\section*{Unheated starting length: the assumption of a linear velocity profile in the thermal layer}

\subsection*{Statement}

A flat plate lies along a steady laminar stream of speed $U$ and temperature $T_\infty$, with constant properties and no pressure gradient. Viscous heating and streamwise conduction in the gas are left out. The coordinate $x$ runs from the leading edge of the plate. The wall is at $T_\infty$ for $x<s$ and at $T_w>T_\infty$ for $x>s$. With the local heat transfer coefficient $h$, gas conductivity $k$, kinematic viscosity $\nu$ and thermal diffusivity $\alpha$, define
\begin{equation}
\mathrm{Nu}_x=\frac{hx}{k},\quad \mathrm{Re}_x=\frac{Ux}{\nu},\quad \mathrm{Pr}=\frac{\nu}{\alpha},\quad r=\left(\frac{s}{x}\right)^{3/4},\quad A=\frac{13}{14\,\mathrm{Pr}} .
\end{equation}

The integral method with cubic profiles, and with the velocity taken as linear across the thermal layer, gives
\begin{equation}
\mathrm{Nu}_x^{(0)}=0.331\,\frac{\mathrm{Re}_x^{1/2}\,\mathrm{Pr}^{1/3}}{(1-r)^{1/3}} ,
\end{equation}
where the printed coefficient is the value of $\frac32\sqrt{13/280}\,(14/13)^{1/3}$.

When the linear velocity is replaced by the full cubic, the first correction is
\begin{equation}
\mathrm{Nu}_x=\mathrm{Nu}_x^{(0)}(1-D),\qquad D=\frac{A^{2/3}}{42}\,G(r),
\end{equation}
\begin{equation}
G(r)=\frac{r}{1-r}\int_r^1\frac{(1-t)^{2/3}(1+t)}{t^2}\,dt .
\end{equation}
The heat released between $s$ and $x$ falls by the fraction
\begin{equation}
E=\frac{A^{2/3}}{42}\left[3(1-r)^{2/3}-2G(r)\right].
\end{equation}
Both corrections presuppose that the thermal layer is no thicker than the velocity layer.

\subsection*{Size for a platinum heater on glass}

Consider a model of a thin-film platinum heater, flush with a glass plate in a small wind tunnel. The heater starts at $s=20$ mm, is 10 mm long in the flow direction and has a uniform temperature. The glass upstream stays at $T_\infty$. The stream moves at 5 m/s; the model gas has an assumed Prandtl number of 0.7 and an assumed kinematic viscosity of 16 mm$^2$/s. Since the wall temperature is prescribed, no property of platinum or glass enters.

At the downstream edge of the heater:

\begin{center}
\begin{tabular}{ll}
$\mathrm{Re}_x$ & 9375\\
$r$ & 0.738\\
Thickness ratio $\zeta_0$, thermal to velocity layer & 0.703\\
$\mathrm{Nu}_x^{(0)}$ & 44.5\\
$\mathrm{Nu}_x$ with first correction & 43.9\\
Local reduction $D$ & 1.39\%\\
Reduction $E$ of the heat from the whole heater & 0.759\%
\end{tabular}
\end{center}

The thickness ratio stays below one over the heater, as required. Both percentages depend on $\mathrm{Pr}$ and $s/x$ but not on $U$ or $\nu$ separately.

The plot below shows both reductions against the length of the heater, with $s=20$ mm and $\mathrm{Pr}=0.7$ held fixed; the vertical line marks the heater of 10 mm. Both grow with the length, and the reduction $E$ of the total heat stays below the local reduction $D$ at the downstream edge.

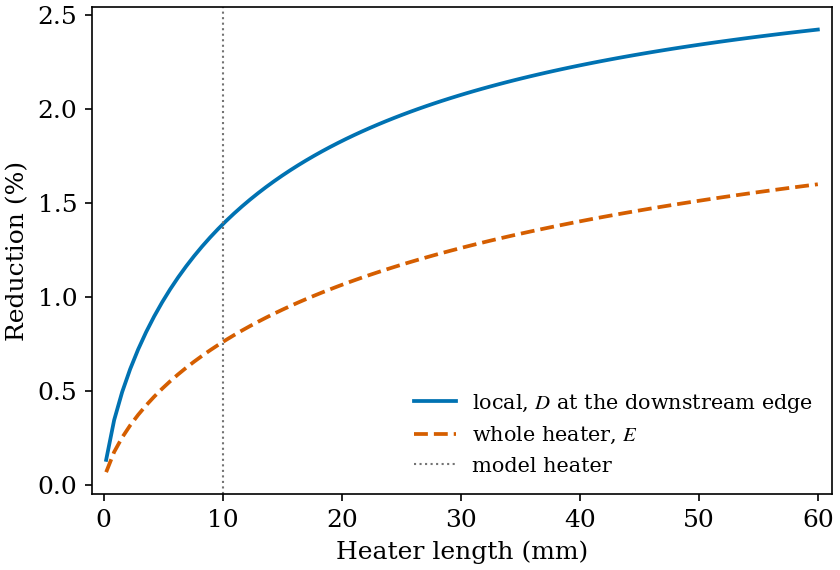

\subsection*{Proof: where the assumption enters}

Let $\delta$ and $\delta_t$ be the velocity and thermal layer thicknesses, and $\zeta=\delta_t/\delta\le1$. The profiles are
\begin{equation}
\frac uU=\frac32\frac y\delta-\frac12\left(\frac y\delta\right)^3,\qquad
\frac{T-T_\infty}{T_w-T_\infty}=1-\frac32\frac y{\delta_t}+\frac12\left(\frac y{\delta_t}\right)^3 .
\end{equation}
The momentum integral $\frac{39}{280}\,d\delta/dx=3\nu/(2U\delta)$, with $\delta(0)=0$, gives $\delta^2=280\,\nu x/(13U)$. The energy integral is
\begin{equation}
\frac{d}{dx}\left[\delta\left(\frac{3}{20}\zeta^2-\frac{3}{280}\zeta^4\right)\right]=\frac{3\alpha}{2U\delta\zeta}.
\end{equation}
The $\zeta^2$ term comes from the linear part of $u$, the $\zeta^4$ term from its cubic part. The assumption deletes the latter.

Inserting $\delta$ and keeping both terms gives
\begin{equation}
\zeta^3-\frac{\zeta^5}{14}+4x\zeta^2\frac{d\zeta}{dx}\left(1-\frac{\zeta^2}{7}\right)=A .
\end{equation}
Without the terms from $\zeta^4$, this is linear in $\zeta^3$. The condition $\zeta(s)=0$ selects $\zeta_0^3=A(1-r)$. The wall gradient gives $\mathrm{Nu}_x=3x/(2\delta\zeta)$, and $\zeta=\zeta_0$ yields $\mathrm{Nu}_x^{(0)}$.

\subsection*{Proof: the first correction}

Put $w=\zeta^3$ and use $x\,d/dx=-\frac34\,r\,d/dr$. Multiply the terms from $\zeta^4$ by a marker $\varepsilon$:
\begin{equation}
w-r\frac{dw}{dr}=A+\varepsilon\left[\frac{w^{5/3}}{14}-\frac{3r}{35}\frac{d\,w^{5/3}}{dr}\right].
\end{equation}
Write $w=w_0+\varepsilon w_1+\dots$ with $w_0=A(1-r)$. At first order,
\begin{equation}
w_1-r\frac{dw_1}{dr}=\frac{A^{5/3}}{14}(1-r)^{2/3}(1+r),\qquad w_1(1)=0 .
\end{equation}
The left side equals $-r^2\,d(w_1/r)/dr$, so
\begin{equation}
w_1=\frac{A^{5/3}}{14}\,r\int_r^1\frac{(1-t)^{2/3}(1+t)}{t^2}\,dt .
\end{equation}
Setting $\varepsilon=1$, the relative increase of $\zeta$ is $w_1/(3w_0)=D$. Since $\mathrm{Nu}_x\propto1/\zeta$ at fixed $x$, the Nusselt number falls by the fraction $D$ to first order.

The heat released up to $x$ equals the enthalpy flow in the layer, which is proportional to $\delta(\zeta^2-\zeta^4/14)$. Its relative change is $2D-\zeta_0^2/14=-E$.

Near the heater's upstream edge, $r\to1$ and the integral tends to $\frac65(1-r)^{5/3}$. Hence $D\to\zeta_0^2/35$, which vanishes at $x=s$. For $s/x\to0$ the formula gives $G\to1$ and $D\to A^{2/3}/42$; this limit applies when $A\le1$ and the corrected $\zeta$ also stays at or below one.